## Appendix: Response of the Ti K quadrupole pre-edge in cubic SrTiO₃

**Question.** A linearly polarised beam excites Ti 1s electrons of cubic SrTiO₃ into empty 3d orbitals. How do the two quadrupole peaks respond, in sign and size, when one condition is changed and the others are held?

### Cross section

The premises are one-electron states of a Hamiltonian with a local potential, a plane wave with real unit polarisation $\boldsymbol\epsilon$ and wavevector $\mathbf k\perp\boldsymbol\epsilon$, and an expansion of $e^{i\mathbf k\cdot\mathbf r}$ to first order. The golden rule gives

$$\sigma=\frac{4\pi^2\alpha\hbar}{m^2\omega}\sum_f\left|\langle f|(\boldsymbol\epsilon\cdot\mathbf p)(1+i\mathbf k\cdot\mathbf r)|1s\rangle\right|^2\delta(E_f-E_{1s}-\hbar\omega).$$

The second operator splits into two parts:

$$(\boldsymbol\epsilon\cdot\mathbf p)(\mathbf k\cdot\mathbf r)=\tfrac12\left[(\boldsymbol\epsilon\cdot\mathbf p)(\mathbf k\cdot\mathbf r)+(\boldsymbol\epsilon\cdot\mathbf r)(\mathbf k\cdot\mathbf p)\right]-\tfrac12(\boldsymbol\epsilon\times\mathbf k)\cdot\mathbf L .$$

The last term vanishes on an s state. The bracket equals $(m/i\hbar)\,[(\boldsymbol\epsilon\cdot\mathbf r)(\mathbf k\cdot\mathbf r),H]$, so its matrix element is $im\omega\langle f|(\boldsymbol\epsilon\cdot\mathbf r)(\mathbf k\cdot\mathbf r)|1s\rangle$. Likewise $\boldsymbol\epsilon\cdot\mathbf p$ becomes $im\omega\,\boldsymbol\epsilon\cdot\mathbf r$. The total amplitude is therefore $im\omega\langle f|\boldsymbol\epsilon\cdot\mathbf r+\tfrac i2(\boldsymbol\epsilon\cdot\mathbf r)(\mathbf k\cdot\mathbf r)|1s\rangle$.

The Ti site is an inversion centre, so final states can be chosen even or odd about it. The dipole term reaches odd states and the quadrupole term even ones, and no cross term remains. The quadrupole part is

$$\sigma_Q=\pi^2\alpha\hbar\omega\sum_f\left|\langle f|(\boldsymbol\epsilon\cdot\mathbf r)(\mathbf k\cdot\mathbf r)|1s\rangle\right|^2\delta(E_f-E_{1s}-\hbar\omega).$$

### Angular dependence

Let $x,y,z$ lie along the cube axes, with $\boldsymbol\epsilon=(\cos\phi,\sin\phi,0)$ and $\mathbf k=k(-\sin\phi,\cos\phi,0)$. Then

$$(\boldsymbol\epsilon\cdot\mathbf r)(\mathbf k\cdot\mathbf r)=k\left[xy\cos2\phi-\tfrac12(x^2-y^2)\sin2\phi\right].$$

The functions $xy$ and $\tfrac12(x^2-y^2)$ have the same norm on the sphere. Take one radial function for all 3d orbitals, and one photon energy in the prefactor of both peaks. The areas of the $t_{2g}$ and $e_g$ peaks, integrated over photon energy, are

$$T=A\cos^22\phi,\qquad E=A\sin^22\phi,\qquad A=\frac{2\pi^2\alpha\hbar\omega k^2}{15}\,\mathcal R^2 .$$

Here $\mathcal R=\int_0^\infty R_{3d}R_{1s}r^4dr$, and the factor 2 counts the two 1s electrons. Both areas repeat after a quarter turn, and their sum is constant.

The dipole part is $\sum_{ab}\epsilon_aD_{ab}\epsilon_b$ with a tensor $D$ that has cubic symmetry. Twofold rotations about the cube axes remove its off-diagonal elements, and threefold rotations make the diagonal ones equal. Hence the dipole part is independent of $\phi$.

### Reference state

The reference angle is $\phi=$ 15°, which gives $T/A=$ 0.750 and $E/A=$ 0.250. For the magnitude, a model uses an assumed photon energy of 5000 eV and hydrogenic radial functions with assumed effective charges $Z_s=$ 22 for 1s and $Z_d=$ 6 for 3d:

$$\mathcal R=\frac{8\cdot6!}{81\sqrt{30}}\,\frac{Z_s^{3/2}Z_d^{7/2}}{(Z_s+Z_d/3)^7}\,a_0^2 .$$

The model area is $A=$ 5.77 × 10⁻⁷ eV Å² per Ti atom.

### Change 1: turn the crystal about [001]

*Reasoning.* The polarisation moves from the cube axis towards the face diagonal. At $\phi=0$ the operator is purely $xy$, and at $\phi=\pi/4$ it is purely $x^2-y^2$. The $t_{2g}$ peak must lose area and the $e_g$ peak must gain the same amount.

*Calculation.* For a further rotation $\delta$,

$$\Delta T=-\Delta E=-A\sin2\delta\,\sin(4\phi+2\delta).$$

With $\delta=$ 10°, $\Delta T/A=$ −0.337. Started from $\phi=0$, the same rotation would give $-\sin^22\delta=$ −0.117, a smaller loss because the curve has a maximum there.

### Change 2: tilt the wavevector out of the plane

*Reasoning.* Keep $\boldsymbol\epsilon$ fixed and turn $\mathbf k$ about it by an angle $\chi$ towards [001]. At $\chi=\pi/2$ the operator is $z$ times an in-plane coordinate, which reaches $zx$ and $yz$ but no $e_g$ orbital. Tilting therefore moves area from $e_g$ to $t_{2g}$.

*Calculation.* The in-plane operator acquires the factor $\cos\chi$, and the term $k\sin\chi\,(zx\cos\phi+yz\sin\phi)$ is added. Thus

$$T=A(\cos^2\chi\cos^22\phi+\sin^2\chi),\qquad E=A\cos^2\chi\sin^22\phi .$$

At $\chi=$ 30° the $e_g$ area changes by −25.0%, and $\Delta T/A=$ 0.0625. The amplitude of the fourfold variation shrinks by $\cos^2\chi$.

How does the tilt change the exchange of area between the two peaks as the crystal turns? The plot shows $T/A$ and $E/A$ against $\phi$, with $\mathbf k$ in the plane and with $\chi$ held at 30°. The tilt lifts the minimum of the $t_{2g}$ curve from 0 to 0.250 and lowers the maximum of the $e_g$ curve from 1 to 0.750, while the $t_{2g}$ maxima and the $e_g$ zeros stay where they were.

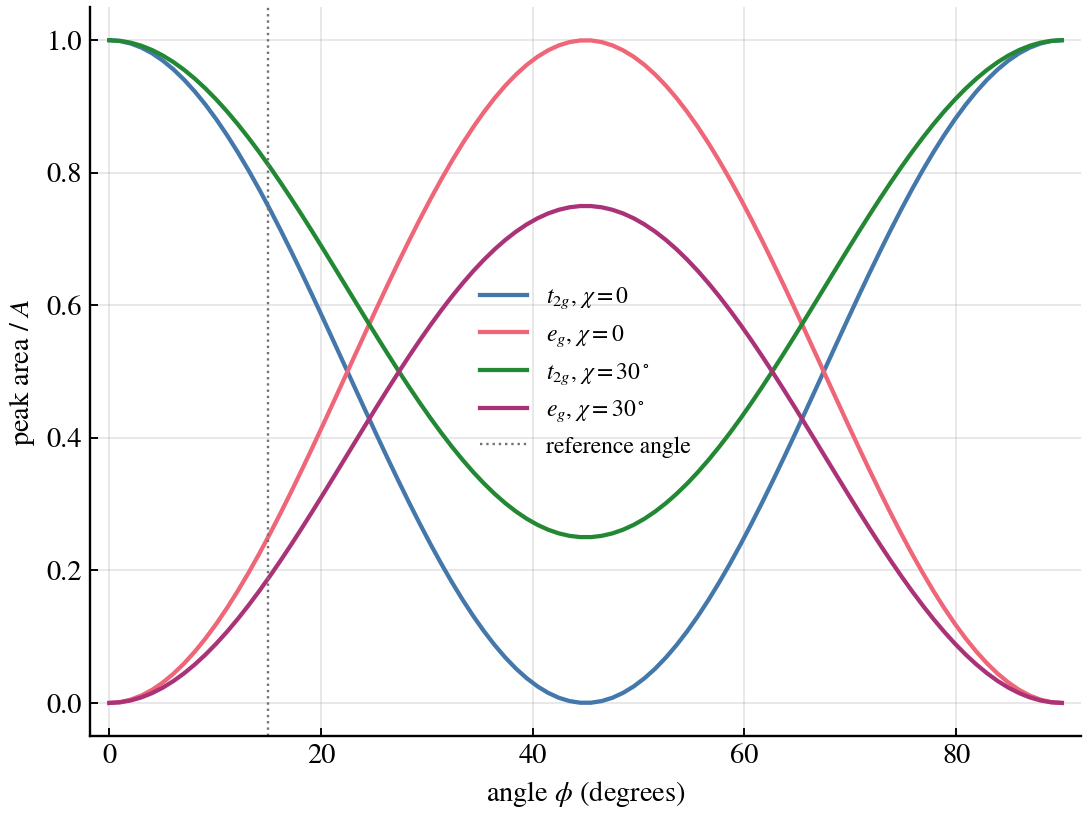

### Change 3: contract the 3d orbital

*Reasoning.* A larger $Z_d$ raises the 3d amplitude near the nucleus, where the 1s orbital lies. Both peaks should grow by one common factor, with their ratio unchanged.

*Calculation.* At fixed photon energy and $Z_s$,

$$\frac{d\ln A}{d\ln Z_d}=7\,\frac{3Z_s-Z_d}{3Z_s+Z_d},$$

which is positive for $Z_d<3Z_s$ and equals 5.83 in the model. Raising $Z_d$ to an assumed 6.3 multiplies both areas by 1.33.

### Change 4: raise the dipole background

*Reasoning.* Let an energy window contain the whole $t_{2g}$ peak, none of the $e_g$ peak, and a dipole area $B$. Since $B$ is isotropic, raising it leaves the difference between maximum and minimum unchanged but lowers the relative contrast.

*Calculation.* With $\mathbf k$ back in the plane, the window area is $B+A\cos^22\phi$, and the contrast is

$$C=\frac{\text{max}-\text{min}}{\text{max}+\text{min}}=\frac{A}{A+2B}.$$

Raising $B/A$ from an assumed 0.5 to an assumed 1.5 lowers $C$ from 0.500 to 0.250. If the window contained both quadrupole peaks in full, their constant sum would give $C=0$.

### Change 5: apply hydrostatic pressure

*Reasoning.* Assume that the site stays octahedral and that the radial functions and photon energy stay fixed. The areas per Ti atom then stay fixed, while the number of Ti atoms per volume rises. The absorption coefficient must increase without a change in its angular pattern.

*Calculation.* The cubic cell holds one Ti atom. The compiled lattice constant is 3.905 Å (Zhang 2017) and the compiled bulk modulus is 172.1 GPa (Guennou 2010). With the bulk modulus $K$ taken as independent of pressure, the cell volume is $V=a^3e^{-P/K}$. The energy-integrated absorption coefficient of the $t_{2g}$ peak is $T/V$, which is 0.727 eV/cm in the model at $P=0$. A pressure of 2 GPa raises it by 1.17%.

### Summary of the responses

Each row changes one condition from the reference state. The areas are quadrupole areas per Ti atom, in units of the reference $A$.

| Condition | $t_{2g}$ area | $e_g$ area |
|---|---:|---:|
| Reference | 0.750 | 0.250 |
| Crystal turned by 10° | 0.413 | 0.587 |
| Wavevector tilted by 30° | 0.812 | 0.188 |
| $Z_d$ raised to 6.3 | 0.996 | 0.332 |
| Dipole background raised | 0.750 | 0.250 |
| Pressure of 2 GPa | 0.750 | 0.250 |

Rotation and tilt exchange area between the peaks at constant sum. Contraction of the 3d orbital scales both peaks. Background and pressure leave both areas per atom unchanged and act on the contrast and on the absorption coefficient, respectively.